Capacitance of a Bikerman electrolyte: the continuum assumption and its correction

Model and notation

A z:z electrolyte fills the half-space x > 0 in front of a planar metal electrode at x = 0. The space is divided into cubic cells of edge a, each empty or holding one ion. In the bulk each of the two ionic species has number density n, and the packing fraction is ν = 2a³n, with 0 < ν < 1. The ions interact through the mean electrostatic potential and through their exclusion from occupied cells. The permittivity ε is uniform. The double layer is in equilibrium, without charge transfer or specific adsorption.

The electrode carries the charge q per unit area and has the potential φ relative to the bulk. The differential capacitance per unit area is C = dq/dφ. In SI units, with e the elementary charge, k the Boltzmann constant and T the temperature, define

λ = [εkTa³/(νz²e²)]^(1/2),  C_D = ε/λ,

u = zeφ/(kT),  Q = zeλq/(εkT),  h = a/λ.

Here λ is the Debye length, C_D the Debye capacitance and h the cell edge in Debye lengths. With these definitions C/C_D = dQ/du.

Statement

The Bikerman result rests on one further assumption: the potential changes so little across a cell that the ionic charge may be treated as a continuum. This is the limit h → 0. It gives

C = C_D [1 + (1 − 3ν)u²/8 + O(u⁴)] near zero charge,  (1)

C ≈ [εze/(2a³|φ|)]^(1/2) for |φ| → ∞.  (2)

For ν < 1/3 the capacitance has a minimum at zero charge, the dip of the camel shape. For ν > 1/3 it has a maximum there, the top of the bell shape.

To drop the continuum assumption, place the charge of each layer of cells on the plane through the cell centres, spread uniformly within that plane, and keep all other premises. This will be called the layered model. It has the following properties.

(a) The first correction is of order h². It multiplies the capacitance at zero charge by 1 − h²/8 and the coefficient of u² in the bracket of (1) by 1 − h².

(b) For any h, equation (1) is replaced by

C = C₀ [1 + (1 − 3ν)u²/(8S) + O(u⁴)],  (3)

C₀ = ε/(λ² + a²/4)^(1/2),  S = (1 + h²/4)²(1 + h²/2).

Since S is positive, the minimum turns into a maximum at ν = 1/3 for every h.

(c) Equation (2) remains the limit at large potential. For h ≫ 1 it is approached through a sequence of steps and requires |φ| ≫ φ_s, where φ_s = ze/(2εa).

(d) For a model of molten LiCl–KCl with the assumed parameters of the last section, h = 15.8. The capacitance at zero charge is then smaller than C_D by a factor of 7.95, and its relative curvature is smaller by the factor S = 5.01 × 10⁵.

Where the assumption enters

Let v be the local potential in units of kT/(ze), and let X = x/λ. A cell in equilibrium with the bulk is empty, holds a cation or holds an anion with statistical weights 1 − ν, (ν/2)exp(−v) and (ν/2)exp(v). Its mean charge is therefore −zeνf(v), where

f(v) = sinh v/(1 − ν + ν cosh v).  (4)

The function f is odd and tends to 1/ν as v → ∞. It is increasing, because its derivative is [ν + (1 − ν)cosh v]/(1 − ν + ν cosh v)². Its integral from 0 to v and its expansion are

P(v) = (1/ν) ln(1 − ν + ν cosh v),

f(v) = v + gv³ + O(v⁵),  g = (1 − 3ν)/6.

Up to this point the size of a cell has not been compared with any other length. The assumption enters at the next step, where the cell charge is divided by a³ and used as a charge density at every point x. Poisson's equation then reads v″ = f(v); a prime denotes the derivative of a function with respect to its own argument, here X. The boundary conditions are v(0) = u, v′(0) = −Q and v → 0 in the bulk. Multiplication by v′ and integration give Q² = 2P(u), so that

C/C_D = |f(u)|/[2P(u)]^(1/2).  (5)

For small u, P = u²/2 + gu⁴/4 + … and Q = u + gu³/4 + …. The derivative 1 + 3gu²/4 is the bracket of (1). For large |u|, |f| → 1/ν and P ≈ |u|/ν, so that C/C_D ≈ (2ν|u|)^(−1/2). Inserting the definitions of C_D and u gives (2).

In the layered model, layer j = 0, 1, 2, … lies at x = (j + ½)a. It has the potential v_j and carries the charge −zeνf(v_j)/a² per unit area. The potential is linear between layers, and by Gauss's law its slope jumps at each layer in proportion to that charge:

v_(j+1) − 2v_j + v_(j−1) = h² f(v_j).  (6)

For j = 0 the symbol v_(−1) stands for the straight potential profile between the electrode and the first layer, continued to x = −a/2. The electrode lies halfway between that point and the first layer, so

u = [v_(−1) + v_0]/2,  Q = [v_(−1) − v_0]/h.  (7)

Equations (6) and (7), with v_j → 0 in the bulk, define the layered model. They reduce to the continuum problem as h → 0.

The first correction

For small h, write v_j as the value at X = (j + ½)h of a smooth function V(X). Taylor expansion of (6), with terms of order h⁴ dropped, gives

V″ + (h²/12)V⁗ = f(V).

Multiply by V′ and integrate from the bulk, where all derivatives vanish:

V′²/2 + (h²/12)(V′V‴ − V″²/2) = P(V).

Inside the term of order h² the continuum relations V′² = 2P, V″ = f and V‴ = f′V′ may be used. Hence

V′²/2 = P(V) − (h²/12)(2Pf′ − f²/2).

To the same order the boundary relations (7) become

u = V + h²f/8,  Q = −V′(1 + h²f′/24),

with V and its derivative taken at X = 0. The first relation gives P(V) = P(u) − h²f²/8. The second gives Q²/2 = V′²/2 + h²Pf′/12. Collecting the terms,

Q² = 2P − (h²/6)(f² + Pf′) + O(h⁴),  (8)

where P, f and f′ are now evaluated at u. This is the first correction to the whole charging curve, and its derivative dQ/du gives the corrected capacitance.

For small u, f² + Pf′ = 3u²/2 + 15gu⁴/4 + …. The square root of (8) is then, to order h² and u³,

Q = (1 − h²/8)[u + (1 − h²)gu³/4].

Differentiation proves (a). The cubic term is still proportional to g, so the threshold does not move at this order. For large |u| the product Pf′ tends to zero, and the correction lowers Q² by the constant h²/(6ν²). This leaves the leading term 2|u|/ν, and with it (2), unchanged.

Zero charge at any cell size

Near zero charge, (6) can be solved in powers of the amplitude without expanding in h. With ξ = j + ½, put

v_j = A exp(−θξ) + BA³ exp(−3θξ) + O(A⁵).

The second difference in (6) multiplies the first exponential by 2cosh θ − 2 and the second by 2cosh 3θ − 2. The terms linear in A require 2cosh θ − 2 = h², that is,

sinh(θ/2) = h/2,  c ≡ cosh(θ/2) = (1 + h²/4)^(1/2).

The terms in A³ require B(2cosh 3θ − 2cosh θ) = h²g. The bracket equals 8 sinh²θ cosh θ, with sinh θ = hc and cosh θ = 1 + h²/2. Therefore

B = g/[8c²(1 + h²/2)].

Insert the solution at ξ = ±½ into (7), using cosh(3θ/2) = c(1 + h²) and sinh(3θ/2) = (h/2)(3 + h²):

u = cA + c(1 + h²)BA³,  Q = A + (3 + h²)BA³.

Elimination of A gives

Q = u/c + 2Bu³/c³ + O(u⁵).

Thus C = (C_D/c)(1 + 6Bu²/c² + …). Since C_D/c = C₀ and 6B/c² = (1 − 3ν)/(8S), this is (3), and (b) is proved. Expansion of 1/c and 1/S to order h² returns the two factors in (a).

The threshold survives because the nonlinearity enters the cubic order through the single coefficient g, which belongs to the statistics of one cell. The spacing of the layers multiplies that coefficient by a positive factor and cannot change its sign.

Large potential at any cell size

Because f is odd, C is even in φ, and it suffices to take φ > 0. Let u_b and Q_b be the reduced potential and field at x = a, the back face of the first layer of cells. Gauss's law and the linear potential on each side of the layer give

Q = Q_b + hf(v_0),  u = u_b + h(Q + Q_b)/2.

The cells beyond x = a pose the same half-space problem as the whole electrolyte. The pairs (u, Q) and (u_b, Q_b) therefore lie on the same charging curve.

For large v_0 the first layer is saturated, and f(v_0) = 1/ν up to a remainder of order exp(−v_0). Without that remainder,

Q − Q_b = h/ν,  u − u_b = ν(Q² − Q_b²)/2.

The combination u − νQ²/2 thus takes the same value at Q and at Q − h/ν. As more saturated layers are added, the remainders fall exponentially and have a finite sum. Hence u − νQ²/2 tends to a smooth function p(Q) of period h/ν, and

C_D/C = du/dQ ≈ νQ + p′(Q).

Both p and p′ are periodic and bounded. For large Q the term νQ dominates and u ≈ νQ²/2. This gives C/C_D ≈ (2νu)^(−1/2), which is (2).

The approach to this limit can be written down for h ≫ 1. Fix the charge at q = (N + s)ze/a², with N a non-negative integer and 0 < s < 1. Layer N is then partly charged, so v_N is of order one. By (6), the potential in front of it rises by an amount of order h² per layer, and those N layers are saturated. Behind it the potential falls by a factor of order h² per layer, and the charge of those layers vanishes as h → ∞. Added charge goes into layer N, at the distance (N + ½)a from the electrode, so

C ≈ ε/[(N + ½)a].  (9)

A saturated layer j contributes (j + ½)ze/(εa) = (2j + 1)φ_s to the electrode potential, and N saturated layers contribute N²φ_s. Step N therefore covers the range N²φ_s < φ < (N + 1)²φ_s. Across this range (2) falls from ε/(Na) to ε/[(N + 1)a]. For N ≥ 1 it differs from (9) by a fraction of up to 1/(2N). The inverse square root thus describes the curve when N is large, that is, when φ ≫ φ_s. This completes (c).

Size of the correction in a model of molten LiCl–KCl

Treat the melt as one symmetric salt with z = 1, counting Li⁺ and K⁺ as a single cation of the same size as Cl⁻, at T = 750 K. Assume a cell edge a = 0.3 nm, a packing fraction ν = 0.8 and a relative permittivity of 3. All the numbers below belong to this model. Since ν > 1/3, zero charge is a maximum of the capacitance.

The Debye length is λ = 0.0190 nm, and the parameter of the correction is

h² = νz²e²/(εkTa) = 249.

The first correction at zero charge, −h²/8, equals −31.1. Taken alone it would make the capacitance negative. The power series of C₀ in h converges for h < 2 and diverges for h > 2, so at h = 15.8 the closed form (3) is needed.

With the other parameters fixed, reaching h = 2 would take a relative permittivity of 187. Reducing the first correction to one tenth would take a dilution to ν = 0.00257. At the threshold ν = 1/3 the model still has h = 10.2.

Equation (3) gives C₀ = 0.176 F/m², against the continuum value C_D = 1.40 F/m². The coefficient of u² in the bracket changes from −0.175 to −3.49 × 10⁻⁷. The maximum is this flat because the charge-free gap between the electrode and the first layer contributes a/(2ε) to 1/C at every potential. At zero charge that contribution is the fraction h/(4 + h²)^(1/2) of the total, or 99.2 %.

The table follows the curves to finite potential. The continuum column is (5). For the layered column, the linear tail v_3 = v_2 exp(−θ) is continued towards the electrode with (6), v_2 is adjusted until (7) gives the stated potential, and dQ/du is evaluated there. The last two columns compare the resulting relative drop with the u² term of (3).

φ (V) | C, continuum (F/m²) | C, layered (F/m²) | 1 − C/C₀, layered | 1 − C/C₀ from (3)
0 | 1.40 | 0.1757 | 0 | 0
0.1 | 1.04 | 0.1757 | 8.36 × 10⁻⁷ | 8.36 × 10⁻⁷
0.5 | 0.423 | 0.1757 | 2.09 × 10⁻⁵ | 2.09 × 10⁻⁵
1 | 0.289 | 0.1757 | 8.44 × 10⁻⁵ | 8.36 × 10⁻⁵
2 | 0.202 | 0.1756 | 3.48 × 10⁻⁴ | 3.34 × 10⁻⁴
5 | 0.126 | 0.1752 | 0.00278 | 0.00209

At 1 V the continuum capacitance has fallen to 20.7 % of its peak and lies 3.1 % above the asymptote (2). The layered capacitance stays within 1 % of C₀ at all the tabulated potentials. The difference between the two changes sign between 2 V and 5 V.

The first step ends at φ_s = 10.1 V, so the whole table lies on the step N = 0. In this model of the melt, dropping the continuum assumption leaves the threshold at ν = 1/3, lowers the maximum by a factor of 7.95, and moves the |φ|^(−1/2) decay to potentials large compared with 10.1 V.

The continuum capacitance (5) is compared in the figure with that of the layered model, for the melt with ν = 0.8 and h = 15.8; the points are the tabulated layered values and the staircase is the large-h form (9). The continuum curve falls from C_D and is already close to the asymptote (2) at 1 V. The layered capacitance stays near 2ε/a on the first step, which ends at φ_s, and then follows the asymptote in steps whose relative height shrinks as N grows.

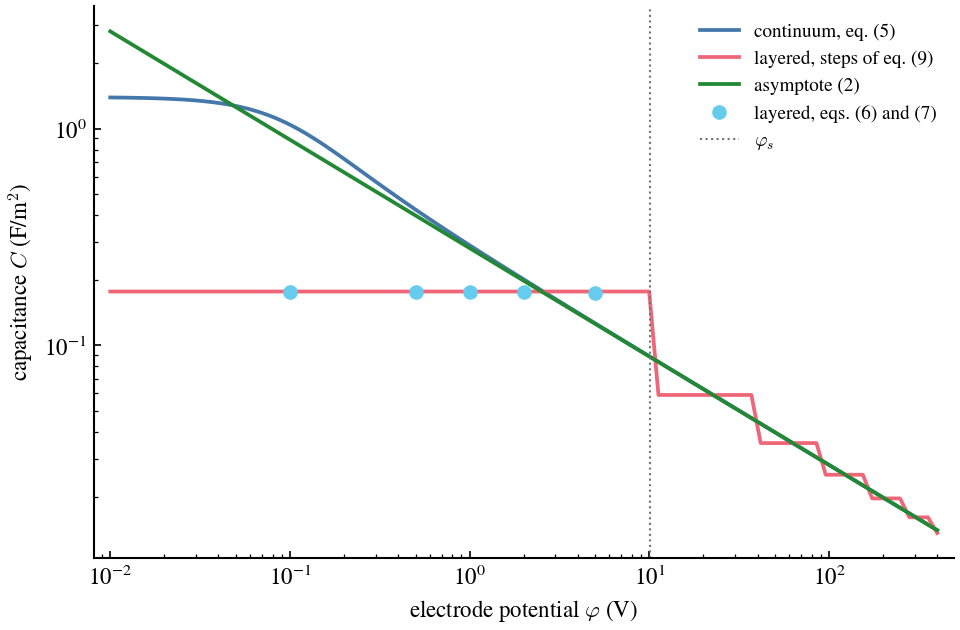

